# Delay of a chip-crossing wire under a shrink of its cross-section

## Problem

A model metal line crosses a chip over a length $L$ = 10 mm. Its cross-section has width $w$ = 200 nm and thickness $H$ = 400 nm. A grounded neighbour runs along each side at spacing $s$ = 200 nm, and a grounded plane lies above and another below, each at a gap $d$ = 400 nm. The line has an assumed resistivity $\rho$ = 20 Ω nm, and the insulator has an assumed relative permittivity $\varepsilon_r$ = 3. The vacuum permittivity is $\varepsilon_0$ = 8.854 × 10⁻¹² F/m.

An ideal voltage source drives one end with a step from 0 to $V_0$, and the far end is open. The model omits inductance, leakage, and the resistance of the grounded conductors. In each gap the field is taken as uniform between facing surfaces, without edge fields.

A new design divides $w$, $H$, $s$ and $d$ by $S$ = 2. The permittivity stays the same.

1. Find the mean delay at the far end of the original line.
2. Find it for the new design at the same length, first with constant resistivity, then with resistivity proportional to $1/w$ and equal to the given value at the original width.
3. Repeat part 2 for a line whose length is also divided by $S$.
4. Find the length at which the new design has the original delay, for each resistivity law.

## Solution

### Step 1: from charge balance to a delay

Let $r$ be the resistance per length and $c$ the capacitance per length. Take the current $I$ as positive away from the source. Ohm's law and charge balance on a short slice of line give

$$
I=-\frac{1}{r}\frac{\partial V}{\partial x},\qquad
c\,\frac{\partial V}{\partial t}=-\frac{\partial I}{\partial x}
\quad\Rightarrow\quad
\frac{\partial^2 V}{\partial x^2}=rc\,\frac{\partial V}{\partial t}.
$$

The line starts at $V=0$ and ends at $V=V_0$ everywhere. Define the mean delay at position $x$ as

$$
T(x)=\int_0^\infty\left[1-\frac{V(x,t)}{V_0}\right]dt .
$$

Integration by parts turns this into the average of $t$ weighted by the rate of voltage rise, $\partial (V/V_0)/\partial t$. The boundary term vanishes because the voltage approaches $V_0$ exponentially.

**Pause and predict.** If the length doubles at fixed $r$ and $c$, by what factor does the delay at the far end grow?

Differentiate $T$ twice with respect to $x$ and insert the line equation:

$$
T''(x)=-\frac{rc}{V_0}\int_0^\infty\frac{\partial V}{\partial t}\,dt=-rc .
$$

The source fixes $T(0)=0$. The open end carries no current, so $T'(L)=0$. One integration gives $T'(x)=rc(L-x)$, and a second gives

$$
\tau\equiv T(L)=\frac{rcL^2}{2}=\frac{RC}{2},\qquad R=rL,\quad C=cL .
$$

The factor is therefore 4: a doubled length doubles both the resistance and the capacitance.

The scaling does not depend on this choice of delay. In the variables $x/L$ and $t/(RC)$ the line equation and its boundary conditions contain no line parameter. The time to reach any fixed fraction of $V_0$, between 0 and 1, is thus a pure number times $RC$.

### Step 2: the original line

The resistance is

$$
R=\frac{\rho L}{wH}.
$$

With units, this is (20 Ω nm)(10 mm) / [(200 nm)(400 nm)] = 2500 Ω, where the length is converted by 1 mm = 1 × 10⁶ nm.

Two side gaps and two vertical gaps act in parallel, so

$$
C=2\varepsilon_r\varepsilon_0L\left(\frac{H}{s}+\frac{w}{d}\right).
$$

The bracket is a pure number, 2.50. The product of F/m and m leaves farads, and $C$ = 1.33 pF.

Since 1 Ω F = 1 s, the original delay is

$\tau=RC/2$ = (2500 Ω)(1.33 pF)/2 = **1.66 ns**.

### Step 3: shrink the cross-section

**Pause and predict.** The wire gets thinner, but its neighbours come closer. What happens to the capacitance per length?

Both ratios, $H/s$ and $w/d$, keep their values, so $c$ is unchanged.

This holds with edge fields included if every dimension of the whole cross-section is divided by $S$, the neighbours' own widths and thicknesses among them. If $\phi(x,y)$ is the potential around the original cross-section, then $\phi(Sx,Sy)$ solves the same electrostatic problem for the reduced one, with the same conductor voltages. The field is $S$ times stronger, while the conductor's perimeter is $S$ times shorter. The charge per length, which is the integral of permittivity times normal field around the perimeter, stays the same.

The resistance per length does change. The area $wH$ falls by $S^2$, so $r$ grows by $S^2$ at constant resistivity.

**Pause and predict.** Now let $\rho\propto 1/w$. Which power of $S$ does $r$ acquire?

The resistivity itself grows by $S$, which multiplies the area factor: $r$ grows by $S^3$. To treat both laws together, write $\rho\to S^p\rho$, with $p=0$ for constant resistivity and $p=1$ for $\rho\propto1/w$. Write $L\to L/S^q$, with $q=0$ for fixed length and $q=1$ for a length that shrinks too. Then $\tau=rcL^2/2$ gives

$$
\boxed{\frac{\tau_{\text{new}}}{\tau}=\frac{(RC)_{\text{new}}}{RC}=S^{\,2+p-2q}}
$$

### Step 4: put in the numbers

At fixed length and constant resistivity, the new resistance is 10000 Ω. With $\rho\propto1/w$, the resistivity is 40 Ω nm and the resistance is 20000 Ω. In both cases the capacitance is still 1.33 pF.

**Pause and predict.** Before reading the table, decide which of its four cases leaves the delay unchanged.

| Length of new line | Resistivity | Factor in $RC$ | Mean delay |
|---|---|---:|---:|
| 10 mm | constant | $S^2$ | 6.64 ns |
| 10 mm | $\propto1/w$ | $S^3$ | 13.3 ns |
| 5 mm | constant | $1$ | 1.66 ns |
| 5 mm | $\propto1/w$ | $S$ | 3.32 ns |

The unchanged case is the third. Its resistance per length rises by $S^2$, and the squared length falls by $S^2$. In the fourth case the growth of the resistivity remains uncompensated, which leaves one factor of $S$.

### Step 5: the length that keeps the delay

**Pause and predict.** With $\rho\propto1/w$, dividing the length by $S$ is not enough. What power of $S$ is needed?

Let the new length be $L_*$. The new design has $r$ larger by $S^{2+p}$ and the same $c$. Equal delays require

$$
S^{2+p}L_*^2=L^2
\quad\Rightarrow\quad
L_*=\frac{L}{S^{1+p/2}} .
$$

For constant resistivity, $L_*=L/S$ = **5 mm**. For $\rho\propto1/w$, $L_*=L/S^{3/2}$ = **3.54 mm**.

Step 5 can be read from a plot of the mean delay against line length on logarithmic axes, for the original cross-section and for the one reduced by $S$ = 2, with $\varepsilon_r$ = 3 and an original resistivity of 20 Ω nm. The horizontal line marks the original delay of 1.66 ns. The original line reaches it at 10 mm, the new design already at 5 mm for constant resistivity and at 3.54 mm for $\rho\propto1/w$.

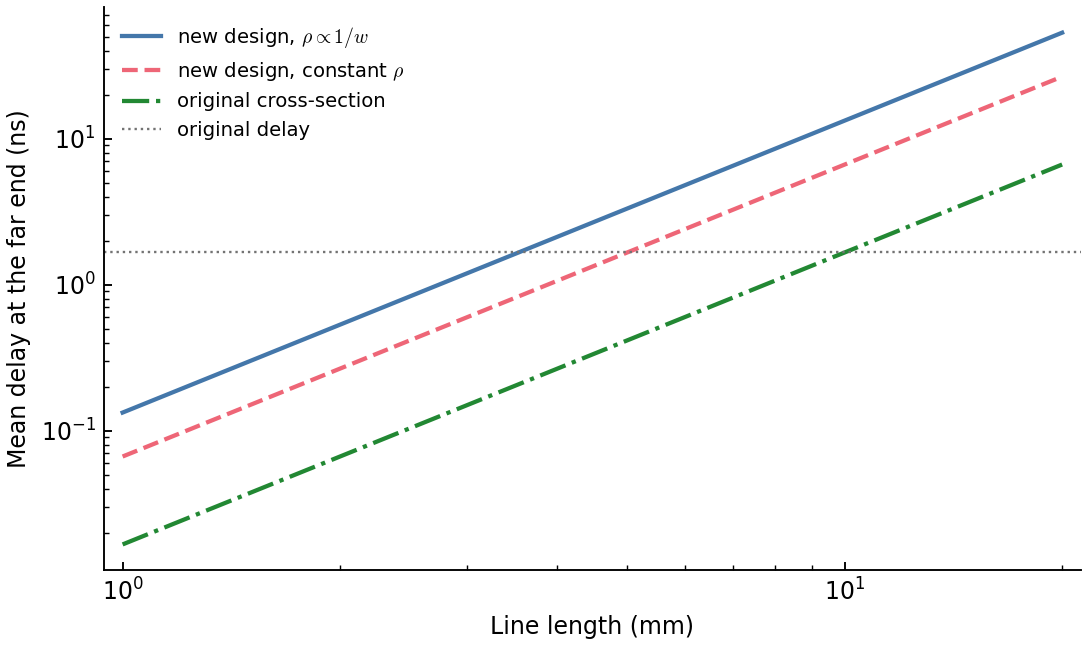

## Answers

- The original model line has a mean delay of 1.66 ns.
- At the fixed length of 10 mm, the shrink raises the delay to 6.64 ns for constant resistivity and to 13.3 ns for $\rho\propto1/w$.
- When the length shrinks too, the delays are 1.66 ns and 3.32 ns, respectively.
- The original delay is kept at lengths of 5 mm and 3.54 mm, respectively.